Dear colleague,

A thin film under stress $\sigma_f$ puts a linear stress profile into the wafer that carries it. The substrate stress is $-4\sigma_f h_f/h_s$ at the film side and $+2\sigma_f h_f/h_s$ at the back face, and it passes through zero at two thirds of the substrate thickness below the film. Here $h_f$ and $h_s$ are the thicknesses of film and substrate. I derive this from the elasticity of a bonded bilayer of finite film thickness, and then take the limit of a thin film.

## Conventions and premises

Tensile stress is positive. The $z$ axis is normal to the wafer and points from the substrate towards the film, with $z=0$ at the midplane of the substrate. The substrate fills $-h_s/2<z<h_s/2$, and the film fills $h_s/2<z<h_s/2+h_f$. Depth below the film is $d=h_s/2-z$, so that $d=0$ is the interface and $d=h_s$ the back face.

The premises are these.

1. The wafer is a disc with one film, on one face. Both layers have uniform thickness and are perfectly bonded.
2. Both layers are linearly elastic. The substrate is a (001) plate of a cubic crystal, with $x$ and $y$ along cube axes, and the film is isotropic.
3. Displacement gradients enter to first order. The in-plane stretching that a spherical shape produces at second order is thereby dropped.
4. The faces and the rim are free of load, and gravity is left out.
5. Inside an edge zone, the stress does not vary along the wafer, and it is equibiaxial: $\sigma_{xx}=\sigma_{yy}=\sigma(z)$ and $\sigma_{xy}=0$.

The reference state for displacements is the wafer held flat, with the substrate free of stress and the film under a uniform equibiaxial stress $\sigma_m$. When the wafer is released, it shrinks or stretches and bends. The symbol $\sigma_f$ denotes the mean film stress after release. The relation between $\sigma_m$ and $\sigma_f$ is derived below.

## Step 1: the strain is linear in $z$

Since the stress does not vary along $x$ and $y$, equilibrium in the $x$ direction reduces to $\partial\sigma_{xz}/\partial z=0$. The shear stress $\sigma_{xz}$ is therefore constant through the stack, and the free faces make it zero. The same argument gives $\sigma_{yz}=0$ and $\sigma_{zz}=0$.

In both layers $\sigma_{xz}$ is proportional to the shear strain, so this strain vanishes too. With displacements $u$ along $x$ and $w$ along $z$,

$$\frac{\partial u}{\partial z}=-\frac{\partial w}{\partial x}.$$

The normal strain $\partial w/\partial z$ depends on $z$ alone, because the stress does. Hence $w=w_0(x,y)+f(z)$. The bond makes $w$ continuous at the interface, so one function $w_0$ serves both layers. I differentiate the relation above with respect to $x$ and write $\varepsilon=\partial u/\partial x$ for the in-plane strain:

$$\frac{d\varepsilon}{dz}=-\frac{\partial^2 w_0}{\partial x^2}.$$

The left side depends on $z$ alone and the right side on $x$ and $y$ alone. Both are therefore constant, and I call the constant $-\kappa$. The bond also makes $u$ continuous at the interface for every $x$, so $\varepsilon$ has no jump there. The result for the whole stack is

$$\varepsilon(z)=\varepsilon_0-\kappa z .$$

The strain along $y$ is the same function, which gives $\partial^2w_0/\partial y^2=\kappa$ as well. The wafer takes a spherical shape of curvature $\kappa$. For $\kappa>0$ the rim rises towards the film side, so the film lies on the concave face.

## Step 2: from strain to stress

For the cubic substrate with elastic constants $C_{11}$ and $C_{12}$, the condition $\sigma_{zz}=0$ reads

$$2C_{12}\,\varepsilon+C_{11}\,\varepsilon_{zz}=0,\qquad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

I insert this in $\sigma_{xx}=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ and obtain

$$\sigma=M_s\,\varepsilon,\qquad M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

An equibiaxial strain keeps its form when the axes are turned about $z$, and so does the stress. The biaxial modulus $M_s$ thus holds for every in-plane direction of the (001) wafer.

The substrate stress after release is

$$\sigma_s(z)=M_s(\varepsilon_0-\kappa z).$$

The film has a biaxial modulus $M_f$ and starts from $\sigma_m$, so its stress is $\sigma_m+M_f(\varepsilon_0-\kappa z)$. The middle of the film lies at $z_f=(h_s+h_f)/2$. A linear function has its mean value at the middle of the interval, which gives

$$\sigma_f=\sigma_m+M_f(\varepsilon_0-\kappa z_f),$$

and the film stress can be written as

$$\sigma(z)=\sigma_f-M_f\kappa\,(z-z_f).$$

## Step 3: balance of force and moment

Define the force per unit length and the moment per unit length about the substrate midplane,

$$N=\int\sigma\,dz,\qquad \mathcal M=\int\sigma z\,dz,$$

with both integrals taken through substrate and film. The stress is the same at every lateral point, so $N$ and $\mathcal M$ are uniform. At the free rim both must vanish, and therefore $N=0$ and $\mathcal M=0$ throughout.

The uniform solution leaves tractions at the rim whose force and moment resultants are zero. By Saint-Venant's principle for linear elastic bodies, removing them changes the stress in an edge zone whose width is of the order of the total thickness. The profile derived here belongs to the region inside that zone.

**Force.** In the substrate the term with $\kappa z$ integrates to zero, since the interval is symmetric about $z=0$. The film contributes its mean stress times its thickness. Hence

$$M_s\varepsilon_0h_s+\sigma_fh_f=0,\qquad M_s\varepsilon_0=-\sigma_f\frac{h_f}{h_s}.$$

This is the stress at the substrate midplane. For a tensile film it is compressive.

**Moment.** In the substrate the term with $\varepsilon_0$ drops out by symmetry, and the other term gives $-M_s\kappa h_s^3/12$. In the film I put $z=z_f+y$, with $y$ running from $-h_f/2$ to $h_f/2$. The terms odd in $y$ vanish, and what remains is $\sigma_fh_fz_f-M_f\kappa h_f^3/12$. The balance is

$$-\frac{M_s\kappa h_s^3}{12}-\frac{M_f\kappa h_f^3}{12}+\sigma_fh_f\,\frac{h_s+h_f}{2}=0,$$

and it determines the curvature:

$$\kappa=\frac{6\,\sigma_fh_f\,(h_s+h_f)}{M_sh_s^3+M_fh_f^3}.$$

A tensile film gives $\kappa>0$ and ends up on the concave face.

## Step 4: the profile for any film thickness

It is convenient to use the ratios

$$t=\frac{h_f}{h_s},\qquad q=\frac{M_f}{M_s},\qquad g=\frac{1+t}{1+qt^3}.$$

The curvature then satisfies $M_s\kappa h_s=6\sigma_f\,t\,g$. With $\varepsilon_0$ from the force balance, the substrate stress becomes

$$\sigma_s(z)=-\sigma_f\,t\left(1+6g\,\frac{z}{h_s}\right).$$

In terms of depth, $z/h_s=1/2-d/h_s$, and

$$\sigma_s(d)=-\sigma_f\,t\left(1+3g-6g\,\frac{d}{h_s}\right).$$

The two faces of the substrate carry

$$\sigma_s(0)=-(1+3g)\,\sigma_ft,\qquad \sigma_s(h_s)=(3g-1)\,\sigma_ft .$$

The stress vanishes at the depth

$$d_0=h_s\left(\frac12+\frac1{6g}\right),$$

which lies inside the substrate when $g>1/3$.

## Step 5: the thin film

Now let $t\to0$ at fixed $q$ and fixed $\sigma_f$. Then $g\to1$, and to leading order in $t$ the profile is

$$\boxed{\;\sigma_s(d)=-\sigma_f\,\frac{h_f}{h_s}\left(4-6\,\frac{d}{h_s}\right)\;}$$

At $d=0$ this is $-4\sigma_fh_f/h_s$. At $d=h_s$ it is $+2\sigma_fh_f/h_s$. The zero lies at

$$d_0=\frac23\,h_s .$$

The modulus of the film has dropped out, and so has that of the substrate. At this order the profile depends on the film through the product $\sigma_fh_f$ alone. The position of the zero-stress plane depends on neither the size nor the sign of $\sigma_f$. A compressive film reverses the sign of the stress at every depth and leaves the plane where it is.

The next order follows from $g=1+t+O(t^3)$. The two surface coefficients become $-(4+3t)$ and $2+3t$, and the depth of the plane becomes

$$\frac{d_0}{h_s}=\frac23-\frac t6+O(t^2).$$

To first order in $t$, the finite film thickness thus moves the zero-stress plane towards the film by $h_f/6$.

## How the numbers 4, 2 and 2/3 arise

The thin-film profile is the sum of two parts. The force balance supplies a uniform stress $-\sigma_ft$. The moment balance supplies a bending stress, which is $-3\sigma_ft$ at the film side, zero at the midplane and $+3\sigma_ft$ at the back. For a tensile film the two parts add up at the film side, $-1-3=-4$, and oppose each other at the back, $-1+3=2$.

The plot below shows the two parts and their sum through the substrate in the thin-film limit, with the stress in units of $\sigma_ft$. The uniform part shifts the bending line down by one unit at every depth, which moves the zero from the midplane to two thirds of the thickness.

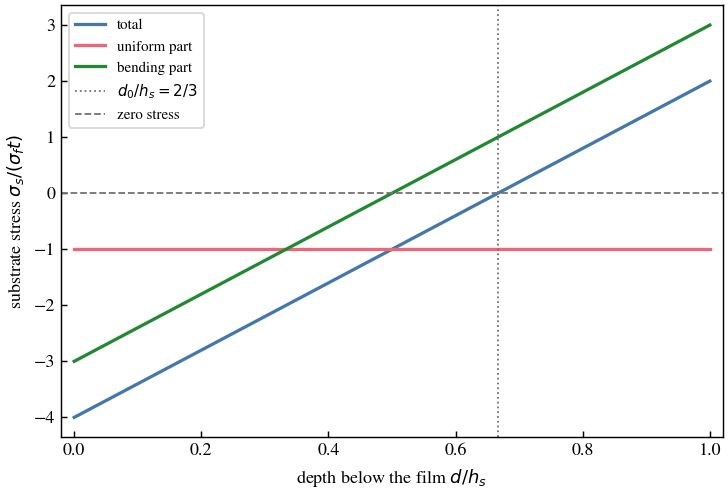

The plane where the bending part vanishes is the midplane, and the total stress there is $-\sigma_ft$. To reach zero total stress, the bending part must supply $+\sigma_ft$. This is one third of its value at the back face, so the zero lies one third of the way from the midplane to that face:

$$d_0=\frac{h_s}{2}+\frac13\cdot\frac{h_s}{2}=\frac23h_s.$$

The areas under the profile confirm the balance of forces. For a tensile film, the compressed part is a triangle of height $4\sigma_ft$ and base $2h_s/3$, and it carries the force $-\tfrac43\sigma_fh_f$ per unit length. The stretched part is a triangle of height $2\sigma_ft$ and base $h_s/3$, and it carries $+\tfrac13\sigma_fh_f$. The sum is $-\sigma_fh_f$, which cancels the force in the film.

## What a curvature measurement tells you

In the thin limit the curvature from Step 3 becomes Stoney's formula,

$$\kappa=\frac{6\,\sigma_fh_f}{M_sh_s^2}.$$

I solve it for $\sigma_fh_f/h_s=M_s\kappa h_s/6$ and insert this in the profile. The surface stresses of the substrate are then

$$\sigma_s(0)=-\frac23M_s\kappa h_s,\qquad \sigma_s(h_s)=\frac13M_s\kappa h_s .$$

You can therefore obtain the substrate stress from the curvature change, the wafer thickness and $M_s$, without knowing the thickness or the stress of the film. The curvature change is counted from the flat, stress-free wafer of the premises.

The one-sided film is essential here. Suppose that both faces carry identical films. The stack is then symmetric about the midplane, so $\kappa=0$, and the force balance gives the uniform substrate stress $-2\sigma_ft$. There is no zero-stress plane for $\sigma_f\neq0$, and the curvature reveals nothing of the stress. When the film on the back is removed, the wafer bends and takes on the profile derived above.

## Film stress before and after release

The stress $\sigma_f$ in these formulas belongs to the released wafer. From Step 2, the stress in the flat reference state is $\sigma_m=\sigma_f-M_f\varepsilon_0+M_f\kappa z_f$. With $\varepsilon_0=-\sigma_ft/M_s$, $z_f=h_s(1+t)/2$ and the curvature from Step 4, this becomes

$$\sigma_m=\sigma_f\left[1+qt+\frac{3qt(1+t)^2}{1+qt^3}\right].$$

To first order in $t$ it is $\sigma_m=\sigma_f(1+4qt)$. The 4 is the coefficient of the substrate stress at the film side: the thin film follows the strain of the surface to which it is bonded, and that strain is $-4\sigma_ft/M_s$. The difference between $\sigma_m$ and $\sigma_f$ thus changes the substrate stress at second order in $t$, and the leading-order profile holds with either stress.

## Numerical illustration: nitride on a silicon wafer

Take a nitride film of thickness 1 µm with a tensile stress of 1 GPa after release, on a (001) silicon wafer of thickness 725 µm. The thickness ratio is $t$ = 0.00138, and the scale of the substrate stress is $\sigma_fh_f/h_s$ = 1.38 MPa.

For silicon, the compiled values listed by Oses (2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa. They give $M_s$ = 180.2 GPa. For the film I use an assumed biaxial modulus $M_f$ = 250 GPa. It enters the finite-thickness results below, which are therefore those of a model nitride.

| Position in the wafer | Thin-film law (MPa) | Finite film thickness (MPa) |
|---|---|---|
| Film side, $d=0$ | −5.517 | −5.523 |
| Midplane, $d=h_s/2$ | −1.379 | −1.379 |
| Back face, $d=h_s$ | 2.759 | 2.764 |

The thin-film law places the zero-stress plane 483.33 µm below the film. The finite-thickness formula places it at 483.17 µm, which is 0.17 µm closer to the film. The radius of curvature is $1/\kappa$ = 15.8 m, with the film on the concave face. Before release, the stress in the model film was 1.008 GPa.

The wafer is thus compressed by 5.52 MPa beneath the tensile nitride and stretched by 2.76 MPa at its back face, with the change of sign at two thirds of its thickness.